Appendix A. Island density for synchronised growth of Ag(111), inferred from second-layer counts

A.1 Model and conventions

Each monolayer of a model Ag(111) film is grown in two stages. A short cold pulse deposits a coverage θ₀ and leaves N islands per surface site, with empty tops. The surface is then warmed to a temperature T and the layer is continued at a flux F. Growth is synchronised when the islands merge before the next layer nucleates on them. A threshold density for this is derived below, and the kinetic parameters that fix it are inferred from counts of islands that carry a second layer.

The unit of length is the square root of the area per site. Areas are then numbers of sites, the deposited coverage θ is in monolayers, and both F and the terrace diffusion coefficient D are in s⁻¹. The edge barrier is described by a length l: adatoms of density n at the rim of an island descend at a rate vn per unit edge length, where v = D/l. We take

v = v₀ exp(−E/(k_B T)),   (1)

with k_B the Boltzmann constant. The constant prefactor v₀ and the total activation energy E for descent are the unknowns. There are four further premises.

(a) The islands are equal, immobile discs of radius R. Each collects the atoms that land in its own cell of area 1/N. Descending atoms bind at the edge, nothing desorbs, and no new island forms on the lower terrace. After a time t of warm growth, an island without a second layer therefore obeys

πR²N = θ = θ₀ + Ft.   (2)

(b) The critical nucleus is one atom: two adatoms that meet form a stable, immobile dimer.

(c) The barrier is strong: R ≪ l, and two adatoms on the same top meet before either descends.

(d) Atoms land independently. Their mean residence time τ on a top is short compared with the interval between landings there and with the time over which R changes.

A.2 The threshold density

The stationary adatom density on a top satisfies D∇²n + F = 0, with −D dn/dr = vn at the radial coordinate r = R. The regular solution is

n(r) = FRl/(2D) + F(R² − r²)/(4D).

Atoms land on the top at the rate a = πR²F. The mean number present is aτ, and it is also the integral of n over the disc. Hence

τ = [Rl/(2D)] [1 + R/(4l)].   (3)

By (c), the density is nearly uniform, and an adatom leaves at the constant rate 1/τ = 2v/R.

Let t₀ and t₁ be the mean waiting times for nucleation at fixed R, starting from an empty and from a singly occupied top. An empty top waits 1/a for an atom, so t₀ = 1/a + t₁. An occupied top either receives a second atom and nucleates, or loses its atom, so t₁ = (τ + t₀)/(1 + aτ). Solving gives t₀ = (1 + 2aτ)/(a²τ). With aτ ≪ 1 from (d), the nucleation rate 1/t₀ becomes

ω = a²τ = π²F²lR⁵/(2D).   (4)

Let Λ be the time integral of ω. It is the expected number of nuclei per island, counted at the rate that holds for a top still free of them. Substituting (2) and dt = dθ/F gives

Λ(θ) = Fl θ^(7/2)/(7√π D N^(5/2)).   (5)

Here the integral starts at zero coverage instead of θ₀, which adds a fraction (θ₀/θ)^(7/2) of the value (5). The probability P that a top is still free obeys dP/dt = −ωP, so the fraction of islands with a second layer is

f = 1 − exp(−Λ).   (6)

By (2), an island without a second layer fills its cell at θ = 1, so such islands coalesce at some coverage θ_c ≤ 1. Since Λ increases with θ, it stays below one up to θ_c if Λ(1) < 1, that is, if

N > N* = [Fl/(7√π D)]^(2/5).   (7)

If θ_c is known, the threshold can be lowered by the factor θ_c^(7/5). At N = N*, equation (6) still gives f = 63 % at θ = 1. Because Λ(1) = (N*/N)^(5/2), keeping that fraction below a tolerance f_t requires

N > N* [−ln(1 − f_t)]^(−2/5).   (8)

Equations (5) to (8) contain D and l through the single combination v = D/l. Second-layer counts thus cannot separate the two, but they determine the combination that the threshold needs.

A.3 The data

The following readings are made for the exercise, so the values inferred from them belong to the model film. In six runs a pulse of θ₀ = 0.005 monolayer is followed by warm growth at F = 0.01 s⁻¹, stopped before coalescence at θ = 0.7. The fraction (θ₀/θ)^(7/2) is then 3.1 × 10⁻⁸. Two densities are prepared for each warm temperature. In each run M = 400 islands are inspected, and m of them carry a second layer.

Run | T (K) | N (per site) | m
1 | 220 | 3.62 × 10⁻⁴ | 317
2 | 220 | 7.05 × 10⁻⁴ | 119
3 | 240 | 2.04 × 10⁻⁴ | 335
4 | 240 | 3.87 × 10⁻⁴ | 102
5 | 260 | 1.23 × 10⁻⁴ | 321
6 | 260 | 2.41 × 10⁻⁴ | 117

Each density has an independent relative error s_N = 3 %. Two calibration errors are common to all runs: s_F = 3 % in the flux and s_A = 2 % in the density scale of the microscope. Temperatures and times are taken as error-free. All errors are standard deviations, mutually independent and propagated to first order.

The task is to find E and v₀, and from them the threshold density at T′ = 280 K and F′ = 0.02 s⁻¹.

A.4 Inversion of a single run

With f estimated by m/M, equations (5) and (6) invert to

Λ = −ln(1 − f),   v = F θ^(7/2)/(7√π N^(5/2) Λ).   (9)

Put y = ln(v/s⁻¹). Small changes in the data change y by

δy = δln F + (7/2) δln θ − (5/2) δln N − δln Λ.   (10)

The islands nucleate independently, so m is binomial and f has the variance f(1 − f)/M. From (9), δln Λ = δf/[(1 − f)Λ]. Using f/(1 − f) = exp(Λ) − 1 and adding the density error, the variance of y that is independent from run to run is

σ² = [exp(Λ) − 1]/(MΛ²) + (25/4)s_N².   (11)

The counting term diverges both for small Λ, where few tops have nucleated, and for large Λ, where few remain free. Its minimum lies at the positive root of Λ exp(Λ) = 2[exp(Λ) − 1], namely Λ = 1.59, or f = 0.80. Equations (9) and (11) give:

Run | Λ | v (s⁻¹) | σ
1 | 1.57 | 5.90 × 10⁴ | 0.097
2 | 0.353 | 4.96 × 10⁴ | 0.119
3 | 1.82 | 2.14 × 10⁵ | 0.098
4 | 0.294 | 2.67 × 10⁵ | 0.124
5 | 1.62 | 8.50 × 10⁵ | 0.097
6 | 0.346 | 7.41 × 10⁵ | 0.119

The two runs at each temperature test the density exponent without any use of (1). If Λ ∝ N^(−p), runs 1 and 2 give p = ln(Λ₁/Λ₂)/ln(N₂/N₁). For p = 5/2 its error is √(σ₁² + σ₂²)/ln(N₂/N₁). In order of rising temperature, the three pairs yield 2.24 ± 0.23, 2.84 ± 0.25 and 2.30 ± 0.23. Each lies within two standard deviations of the 5/2 in (5).

A.5 Activation energy and prefactor

With x = 1/(k_B T), equation (1) is the straight line y = ln(v₀/s⁻¹) − Ex. We minimise χ², the sum of squared residuals with weights wⱼ = 1/σⱼ², where j labels the runs. Define W = Σwⱼ, the weighted means x̄ = Σwⱼxⱼ/W and ȳ = Σwⱼyⱼ/W, and S = Σwⱼ(xⱼ − x̄)². The minimum is at

E = −Σwⱼ(xⱼ − x̄)yⱼ/S,   ln(v₀/s⁻¹) = ȳ + Ex̄.   (12)

Both ȳ and E are linear in the yⱼ. Since wⱼ²σⱼ² = wⱼ, their variances are 1/W and 1/S. Their covariance is −Σwⱼ(xⱼ − x̄)/(WS), which vanishes by the definition of x̄. The fitted value ȳ − E(x − x̄) at any x therefore has the variance

σ_y²(x) = 1/W + (x − x̄)²/S.   (13)

The data give

E = 0.330 ± 0.013 eV,   v₀ = 2.0 × 10¹² s⁻¹,

with χ² = 4.0 for four degrees of freedom. The prefactor is the value of the line at x = 0, and (13) makes it uncertain by a factor of 1.9. The variance is smallest at x = x̄, corresponding to 239 K, where v = 2.17 × 10⁵ s⁻¹ with a statistical error of 4.4 %.

By (12), the covariance of ln v₀ and E is x̄/S, which gives a correlation coefficient of 0.998. Their errors largely compensate in a prediction near the measured temperatures, and (13) includes this compensation.

A.6 The predicted threshold and its error

At x′ = 1/(k_B T′) the fit gives v′ = 2.30 × 10⁶ s⁻¹, with σ_y(x′) = 0.10. Equation (7) then yields

N* = [F′/(7√π v′)]^(2/5) = 2.18 × 10⁻⁴ per site,

or one island for every 4600 sites. The exponent 2/5 reduces the statistical error to (2/5)σ_y(x′) = 4.1 %.

The calibration errors need separate treatment because they do not average out over the runs. Suppose that all fluxes are overstated by a fraction ε. Coverages are obtained as flux times time, so θ is overstated by the same fraction. Suppose also that all densities are overstated by a fraction η. By (10), every yⱼ shifts by (9/2)ε − (5/2)η. A common shift leaves E unchanged, because Σwⱼ(xⱼ − x̄) = 0, and passes in full into ln v₀ and ln v′. The flux F′ is set with the same calibration, so

δln N* = (2/5)[ε − (9/2)ε + (5/2)η] = −(7/5)ε + η.

The total relative error s of the threshold follows from

s² = (4/25)σ_y²(x′) + (49/25)s_F² + s_A².   (14)

The three contributions to s are 4.1 %, 4.2 % and 2 %, and they combine to s = 6.2 %. Additional runs reduce the first term of (14) but cannot bring s below the calibration floor of 4.7 %.

For a tolerance f_t = 0.1, equation (8) raises the threshold by a factor of 2.46, to 5.36 × 10⁻⁴ per site, with the same relative error.

The step from the threshold (7) to the tolerance condition (8) follows a single curve, since by (5) and (6) the fraction f depends only on the scaled density N/(θ^(7/5) N*). The plot shows this curve with the counts m/M of the six runs at θ = 0.7, each scaled with the N* given by its own flux and the fitted v at its temperature. For the planned layer at θ = 1 the abscissa is N/N*, and f falls from 63 % at the threshold to the tolerance of 10 % at 2.46 times that density.

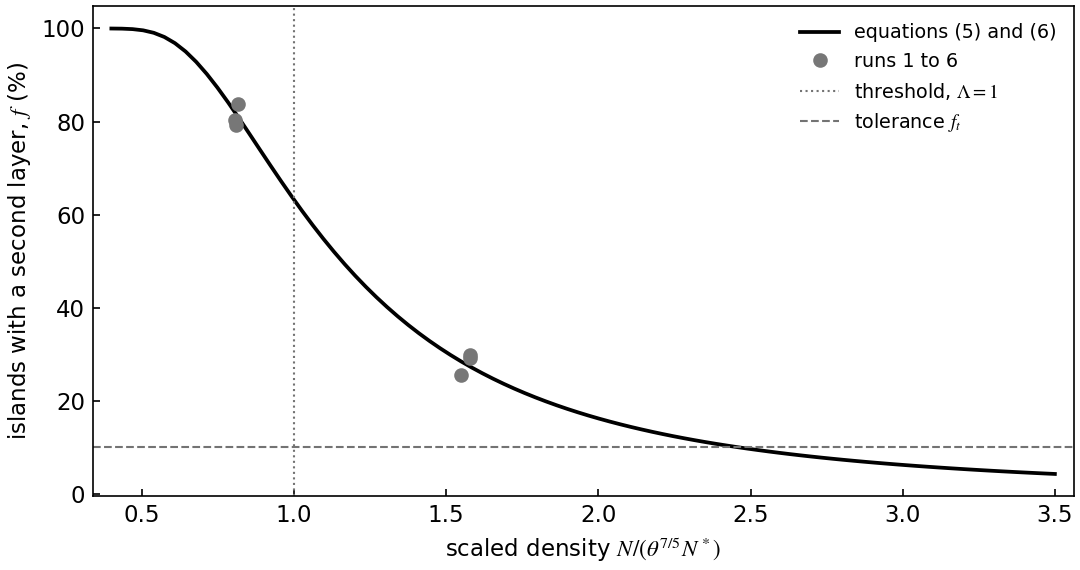

A.7 Consistency with the premises

Premises (a) and (c) involve D separately. To test them we assume a model diffusion law D = D₀ exp(−E_D/(k_B T)), with D₀ = 10¹² s⁻¹ and E_D = 0.1 eV; neither value has entered the inference. The model's length l = D/v then ranges from 9.3 × 10⁴ at 220 K to 6900 at 280 K.

Represent the lower terrace of a cell by an annulus, absorbing at R and reflecting at R_c, where πR_c²N = 1. The mean lifetime u of an atom landing at r solves D∇²u = −1, so

u(r) = [R_c²/(2D)] ln(r/R) − (r² − R²)/(4D).   (15)

Its average over the annulus is τ₁ = [−2 ln θ/(1 − θ) − 3 + θ]/(8πND), and atoms land there at the rate a₁ = F(1 − θ)/N. A new island requires an atom to land while another is present. The probability that one is present is at most the mean number a₁τ₁, so the stationary nucleation rate is at most a₁²τ₁. Integration over a whole layer bounds the number of new islands per cell by 7F/(96πDN³).

The encounter time on a top can be estimated from the same solution. Treat one adatom as a central sink of unit radius, give the other the relative diffusion coefficient 2D, and put the reflecting rim at R. Equation (15) then gives a time below R² ln R/(4D). One of the two atoms descends after a mean time τ/2 = Rl/(4D), so the ratio that premise (c) requires to be small is (R/l) ln R.

The table lists the largest value of each quantity among the six runs and the planned layer at N = N*, using the fitted v. Quantities that grow with R are taken at the final coverage, which is θ = 1 for the planned layer. The fractional change of island area during a residence time, Fτ/θ, falls with coverage and is taken at θ₀.

Quantity | Premise | Largest value
7F/(96πDN³) | (a) | 0.011
R/(4l) | (c) | 0.0014
(R/l) ln R | (c) | 0.020
2aτ | (d) | 0.0087
Fτ/θ | (d) | 3.8 × 10⁻⁵

Each is less than a third of the smallest single-run error σ. With the assumed diffusion law, the inferred parameters are therefore consistent with the premises under which more than 2.18 × 10⁻⁴ islands per site suffice to keep Λ below one until the islands without a second layer coalesce, at 280 K and 0.02 monolayer per second.